# Appendix: Fourth-order spin Hamiltonian and ring exchange of the half-filled Hubbard model

## A.1 Premises and conventions

Consider $N$ electrons on $N$ sites, each with one orthonormal orbital, and the Hamiltonian

$$H=UD+T,\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow},\qquad T=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right). \tag{A1}$$

Here $t>0$, $U>0$, and each bond $\langle ij\rangle$ is counted once. The lattice is finite and bipartite: every bond joins one sublattice to the other. A plaquette is a closed loop of four bonds through four distinct sites. Spins are measured in units of $\hbar$.

The model space is the null space of $D$. Its projector is $P$, and its basis consists of the $2^N$ states

$$|\sigma_1\dots\sigma_N\rangle=c^\dagger_{1\sigma_1}\cdots c^\dagger_{N\sigma_N}|0\rangle. \tag{A2}$$

The other eigenvalues of $UD$ are at least $U$. By Weyl's inequality $T$ shifts each level by at most $\|T\|$, so the lowest $2^N$ levels stay separated from the rest when $\|T\|<U/2$. We expand their effective Hamiltonian about $t/U=0$ on a fixed lattice.

The operator $X_{ij}$ that exchanges two spins equals $+1$ on their triplet and $-1$ on their singlet. Hence

$$X_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12,\qquad B_{ij}\equiv\mathbf S_i\cdot\mathbf S_j-\tfrac14=\tfrac12(X_{ij}-1). \tag{A3}$$

We write $Z_{ijk}$ for the cyclic spin permutation $i\to j\to k\to i$ plus its inverse, so that $Z_{ijk}=X_{ij}X_{jk}+X_{jk}X_{ij}$. Likewise $Z_{ijkl}$ is the four-cycle $i\to j\to k\to l\to i$ plus its inverse.

## A.2 The effective Hamiltonian to fourth order

For sufficiently small $t/U$ the low-energy invariant subspace depends analytically on $t$, and $P$ maps it one-to-one onto the model space. Write the inverse map as $\Omega=P+\chi$, with $\chi=(1-P)\chi P$. The Bloch Hamiltonian $H_{\rm B}$, defined by $H\Omega=\Omega H_{\rm B}$, has the low-lying levels of $H$ as its eigenvalues.

One hop out of the model space creates one doubly occupied site, so $PTP=0$. Projecting $H\Omega=\Omega H_{\rm B}$ with $P$ and with $1-P$ gives

$$H_{\rm B}=PT\chi,\qquad \chi=G\,(\chi PT\chi-TP-T\chi), \tag{A4}$$

where $G$ equals $(UD)^{-1}$ outside the model space and zero inside it. Iteration in powers of $t$ yields

$$\chi^{(1)}=-GTP,\qquad \chi^{(2)}=GTGTP,\qquad \chi^{(3)}=-GTGTGTP+G^2TPTGTP.$$

Each hop changes the electron number of a sublattice by one. An odd number of hops therefore cannot return to the model space, and the odd orders of $H_{\rm B}$ vanish. With $GTP=TP/U$ and $K=PT^2P$, the even orders are

$$H^{(2)}=-\frac{K}{U},\qquad H^{(4)}=\frac{K^2}{U^3}-\frac{PT^2GT^2P}{U^2}. \tag{A5}$$

The overlap operator is $M=\Omega^\dagger\Omega=P+K/U^2+O(t^4/U^4)$. Since $MH_{\rm B}=\Omega^\dagger H\Omega$ is Hermitian, so is $H_{\rm eff}=M^{1/2}H_{\rm B}M^{-1/2}$. At fourth order $H_{\rm eff}$ differs from $H_{\rm B}$ by $[K,H^{(2)}]/(2U^2)$, which is zero. Thus (A5) also gives the Hermitian effective Hamiltonian.

## A.3 A counting rule

The commutator $[T,c^\dagger_{i\sigma}]$ is $-t$ times the sum of $c^\dagger_{j\sigma}$ over the neighbours $j$ of $i$. Acting on (A2), $T$ therefore changes the site index of one factor at a time, and each electron can be identified by its position in the product.

A product with two equal spins on one site is zero, as is the sum of its continuations. Keeping such products changes nothing and makes the count of hops independent of the spins. A product with three electrons on one site is zero for every spin assignment and is dropped.

Suppose that $n$ hops carry the electron of each site $m$ to the site $\pi(m)$. Restoring the order of (A2) gives the sign of the permutation $\pi$, so the sequence contributes

$$(-t)^n\,\operatorname{sgn}(\pi)\,X_\pi, \tag{A6}$$

where $X_\pi$ moves the spin of site $m$ to site $\pi(m)$.

In a two-hop sequence, an electron crosses a bond in either direction, and then either it or its partner crosses back. Hence

$$K=t^2\sum_{\langle ij\rangle}\kappa_{ij},\qquad \kappa_{ij}=2(1-X_{ij}),\qquad H^{(2)}=\frac{4t^2}{U}\sum_{\langle ij\rangle}B_{ij}. \tag{A7}$$

At fourth order we measure all terms in units of $t^4/U^3$. The first term of $H^{(4)}$ supplies the ordered products of two operators $\kappa$. The second supplies $-\operatorname{sgn}(\pi)X_\pi/D_2$ for each four-hop sequence, where $D_2$ is the number of doubly occupied sites after two hops. Sequences with $D_2=0$ are removed by $G$.

## A.4 The four classes of sequences

Every site must gain as many electrons as it loses, so the four directed hops form closed loops. They make either two round trips, on bonds that are identical, disjoint or adjacent, or one circuit of a plaquette.

### One bond

Two hops on the same bond return to the model space, so $D_2=0$. The contribution comes from $K^2$, and $X_{ij}^2=1$ gives

$$h_{ij}=\kappa_{ij}^2=8(1-X_{ij})=-16B_{ij}. \tag{A8}$$

### Two disjoint bonds

The term $K^2$ gives $2\kappa_{ij}\kappa_{kl}$. In the second term both outward hops must precede both return hops. There are four such orders, each with $D_2=2$, and together they give $-2\kappa_{ij}\kappa_{kl}$. Disjoint bonds therefore contribute nothing.

### Two adjacent bonds

For a path $i$–$j$–$k$, the term $K^2$ gives

$$\kappa_{ij}\kappa_{jk}+\kappa_{jk}\kappa_{ij}=8-8X_{ij}-8X_{jk}+4Z_{ijk}. \tag{A9}$$

In the second term the first two hops must use different bonds. Site $j$ can neither lose two electrons nor hold three, so the occupations after two hops are $(0,1,2)$ or $(2,1,0)$, both with $D_2=1$.

Take $(0,1,2)$, and call the electrons initially on $i,j,k$ by the names $a,b,c$. If $j\to k$ comes first, $a$ ends on $j$. If $i\to j$ comes first, either $a$ or $b$ remains on $j$. The number of routes that leave electron $x$ on $j$ is thus $2\delta_{xa}+\delta_{xb}$.

The routes back to a final arrangement $(a',b',c')$ are the reverses of the routes out of it. The number of complete sequences is therefore

$$\sum_x(2\delta_{xa}+\delta_{xb})(2\delta_{xa'}+\delta_{xb'})=4\delta_{aa'}+2\delta_{ab'}+2\delta_{ba'}+\delta_{bb'}.$$

This equals 5 for $abc$, 4 for $bac$ and for $acb$, 1 for $cba$, and 2 for $bca$ and for $cab$. With the signs of (A6), the sum is

$$5-4X_{ij}-4X_{jk}-X_{ik}+2Z_{ijk}. \tag{A10}$$

Expression (A10) is symmetric in $i$ and $k$, so the occupations $(2,1,0)$ give the same. Subtracting twice (A10) from (A9) leaves

$$h_{ijk}=2(X_{ik}-1)=4B_{ik}. \tag{A11}$$

### A plaquette

Number the sites 1 to 4 around the loop, modulo 4. For one sense of circulation, let hop $m$ go from site $m$ to site $m+1$. Each site gains one electron and loses one, so all 24 orders of the hops are allowed. In 16 orders the first two hops use adjacent bonds and $D_2=1$. In the other 8 they use opposite bonds and $D_2=2$. The term $K^2$ contains no such circuit.

The electron that leaves site $m$ is either its original resident or the one that has arrived there. The second choice requires hop $m-1$ to precede hop $m$. Let $F$ be the set of sites that pass the arriving electron on. These sites keep their residents, while the residents of the other sites are permuted cyclically. The weight $w$ of this permutation is the sum of $1/D_2$ over the orders compatible with $F$.

- **$F$ is empty.** The permutation is a four-cycle. Every order is compatible, so $w=16+8/2=20$.
- **$F$ has one site.** The permutation is one of four three-cycles. Reversing an order preserves $D_2$ and interchanges compatible and incompatible orders, so $w=10$.
- **$F$ has two adjacent sites.** The other two spins are exchanged. For $F=\{2,3\}$ the orders are $(4,1,2,3)$, $(1,4,2,3)$, $(1,2,4,3)$ and $(1,2,3,4)$. Each has $D_2=1$, so $w=4$.
- **$F$ has two opposite sites.** Again the other two spins are exchanged. For $F=\{2,4\}$, hop 1 precedes hop 2 and hop 3 precedes hop 4. The orders $(1,2,3,4)$ and $(3,4,1,2)$ have $D_2=1$, and the four that begin with hops 1 and 3 have $D_2=2$. Hence $w=2+4/2=4$.
- **$F$ has three sites.** One electron goes around the loop, and the permutation is the identity. Each of the four choices fixes the order and has $w=1$.

The set $F$ cannot contain all four sites, because the first hop moves a resident. Adding both senses of circulation, with the factor $-\operatorname{sgn}(\pi)$, gives

$$h_\square=20Z_{1234}-10\sum_{l<m<n}Z_{lmn}+8\sum_{m<n}X_{mn}-8. \tag{A12}$$

The sums run over the four triples and the six pairs of the plaquette.

## A.5 Reduction to spin operators

Three spins $\tfrac12$ have no totally antisymmetric state. Their antisymmetriser therefore vanishes, which means

$$Z_{lmn}=X_{lm}+X_{mn}+X_{ln}-1. \tag{A13}$$

Each pair belongs to two triples, so the sum over triples in (A12) equals $2\sum_{m<n}X_{mn}-4$. Thus

$$h_\square=20Z_{1234}-12\sum_{m<n}X_{mn}+32. \tag{A14}$$

To reduce the four-cycle, multiply (A13) for the sites $1,2,3$ by $X_{34}$ and add the adjoint. Applying (A13) again to the resulting $Z_{134}$ and $Z_{234}$ gives

$$Z_{1234}+Z_{1243}=2X_{12}X_{34}+X_{13}+X_{14}+X_{23}+X_{24}-2.$$

Interchanging the labels 2 and 4 gives an equation for $Z_{1234}+Z_{1324}$. Interchanging 2 and 3 instead gives one for $Z_{1324}+Z_{1243}$. Add the first two equations, subtract the third and divide by two:

$$Z_{1234}=X_{12}X_{34}+X_{14}X_{23}-X_{13}X_{24}+X_{13}+X_{24}-1. \tag{A15}$$

For sites $i,j,k,l$ in order around a plaquette, define

$$Q_{ijkl}=(\mathbf S_i\cdot\mathbf S_j)(\mathbf S_k\cdot\mathbf S_l)+(\mathbf S_i\cdot\mathbf S_l)(\mathbf S_j\cdot\mathbf S_k)-(\mathbf S_i\cdot\mathbf S_k)(\mathbf S_j\cdot\mathbf S_l).$$

Substitution of (A3) into (A15) gives

$$Z_{1234}=4Q_{1234}+\sum_{m<n}\mathbf S_m\cdot\mathbf S_n+\tfrac14, \tag{A16}$$

and (A14) becomes

$$h_\square=80Q_{1234}-4\sum_{m<n}\mathbf S_m\cdot\mathbf S_n+1=80\left(Q_{1234}-\tfrac1{16}\right)-4\sum_{m<n}B_{mn}. \tag{A17}$$

## A.6 The spin Hamiltonian

Collecting (A7), (A8), (A11) and (A17), with each path and each plaquette counted once,

$$H_{\rm eff}=\left(\frac{4t^2}{U}-\frac{16t^4}{U^3}\right)\sum_{\langle ij\rangle}B_{ij}+\frac{4t^4}{U^3}\sum_{i\text{–}j\text{–}k}B_{ik}+\frac{t^4}{U^3}\sum_\square h_\square+O\!\left(\frac{t^6}{U^5}\right). \tag{A18}$$

This holds for the Hamiltonian (A1) at half filling on a finite bipartite lattice, as $t/U\to0$.

Now take a periodic square lattice with an even side of at least six sites, so that no four-bond loop winds around it. The fourth-order coefficients follow by counting:

- A bond lies in two plaquettes, which gives $-16-2\cdot4=-24$.
- A second-neighbour pair is joined by two paths and is a diagonal of one plaquette, which gives $2\cdot4-4=4$.
- A third-neighbour pair, two spacings apart along an axis, is joined by one path and shares no plaquette, which gives $4$.

With each pair counted once, the result through fourth order is

$$H_{\rm eff}=J_1\sum_{\rm 1st}B_{ij}+J_2\sum_{\rm 2nd}B_{ij}+J_3\sum_{\rm 3rd}B_{ij}+J_c\sum_\square\left(Q_{ijkl}-\tfrac1{16}\right), \tag{A19}$$

$$J_1=\frac{4t^2}{U}-\frac{24t^4}{U^3},\qquad J_2=J_3=\frac{4t^4}{U^3},\qquad J_c=\frac{80t^4}{U^3}. \tag{A20}$$

Positive pair couplings are antiferromagnetic. Every term of (A19) vanishes on the fully polarised state, which $H$ also annihilates.

## A.7 Illustration: the π system of cyclobutadiene

Model the π system by (A1) with four electrons in four carbon $p$ orbitals at the corners of a square. The square geometry and the values $t$ = 1.5 eV and $U$ = 15 eV are assumed, and the results are those of this model. The orbital energies of $T$ are $-2t,0,0,2t$, so $\|T\|=4t$. The separation condition $U>8t$ is met, since $U/t$ = 10.

Each bond now lies in one plaquette, and there are no third neighbours. Equation (A18) takes the form (A19) with $J_2$ and $J_c$ unchanged and with $J_1$ replaced by

$$J_1'=\frac{4t^2}{U}-\frac{20t^4}{U^3}.$$

The couplings are $J_1'$ = 570 meV, $J_2$ = 6 meV and $J_c$ = 120 meV.

Couple the diagonal pairs to $\mathbf S_{13}=\mathbf S_1+\mathbf S_3$ and $\mathbf S_{24}=\mathbf S_2+\mathbf S_4$, and these to the total spin $\mathbf S$. With $s=S_{13}(S_{13}+1)+S_{24}(S_{24}+1)$, and using (A16) for $Q_{1234}$,

$$\sum_{\rm 1st}B_{ij}=\frac{S(S+1)-s}{2}-1,\qquad \sum_{\rm 2nd}B_{ij}=\frac s2-2,\qquad Q_{1234}-\frac1{16}=\frac{Z_{1234}+1}{4}-\frac{S(S+1)}{8}.$$

The eigenvalues of $Z_{1234}$ follow from (A15) and the identity $X_{14}X_{23}=X_{12}X_{34}X_{13}X_{24}$. For equal pair spins, $X_{13}X_{24}=1$, and $X_{12}X_{34}$ interchanges the two pairs with eigenvalue $(-1)^S$. This gives $Z_{1234}=2(-1)^S$ for two triplet pairs and $-2$ for two singlet pairs. For unequal pair spins, $X_{13}X_{24}=-1$ and $Z_{1234}=0$.

The table lists the resulting levels. Its last column comes from numerical diagonalisation of (A1) in the 36 determinants with $S^z=0$.

| $(S_{13},S_{24},S)$ | Level of $H_{\rm eff}$ | Expansion | Second order (eV) | Through fourth order (eV) | Hubbard ring (eV) |
|---|---|---|---|---|---|
| $(1,1,0)$ | $-3J_1'+\tfrac34J_c$ | $-12t^2/U+120t^4/U^3$ | -1.800 | -1.620 | -1.650 |
| $(1,1,1)$ | $-2J_1'-\tfrac12J_c$ | $-8t^2/U$ | -1.200 | -1.200 | -1.193 |
| $(0,0,0)$ | $-J_1'-2J_2-\tfrac14J_c$ | $-4t^2/U-8t^4/U^3$ | -0.600 | -0.612 | -0.611 |
| $(1,0,1)$, $(0,1,1)$ | $-J_1'-J_2$ | $-4t^2/U+16t^4/U^3$ | -0.600 | -0.576 | -0.578 |
| $(1,1,2)$ | $0$ | $0$ | 0 | 0 | 0 |

The upper singlet and the two upper triplets are degenerate at second order. Fourth order splits them by $J_2+J_c/4=24t^4/U^3$, or 36 meV, against 33.3 meV for the Hubbard ring.

The lowest singlet–triplet gap is

$$\Delta=J_1'-\tfrac54J_c=\frac{4t^2}{U}-\frac{120t^4}{U^3}. \tag{A21}$$

It equals 0.600 eV at second order and 0.420 eV through fourth order, against 0.456 eV for the Hubbard ring. The fourth-order terms reduce the magnitude of the error from 144 meV to 36 meV. The ring-exchange term contributes $-100t^4/U^3$ to (A21), five sixths of the fourth-order change in the gap.

The repulsion $U$ is varied in the figure upward from the separation limit $8t$ = 12 eV, at fixed $t$ = 1.5 eV, to compare the gap of the Hubbard ring with its second-order value $4t^2/U$ and with (A21). Second order overestimates the gap throughout this range, while (A21) underestimates it by a smaller amount. As $U$ grows, the fourth-order curve joins the Hubbard result much sooner than the second-order curve does.

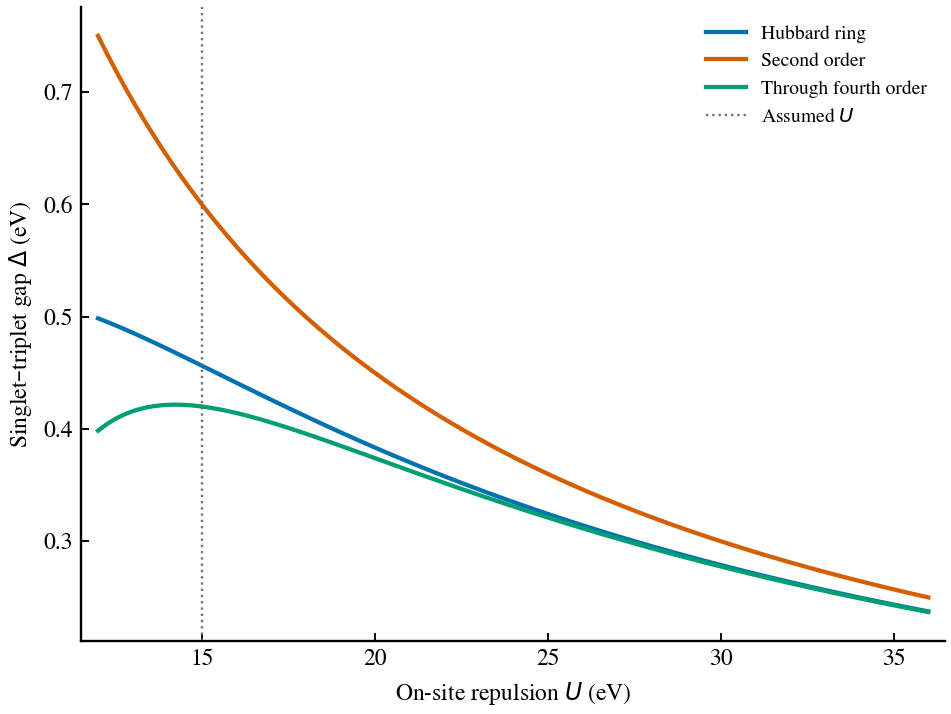

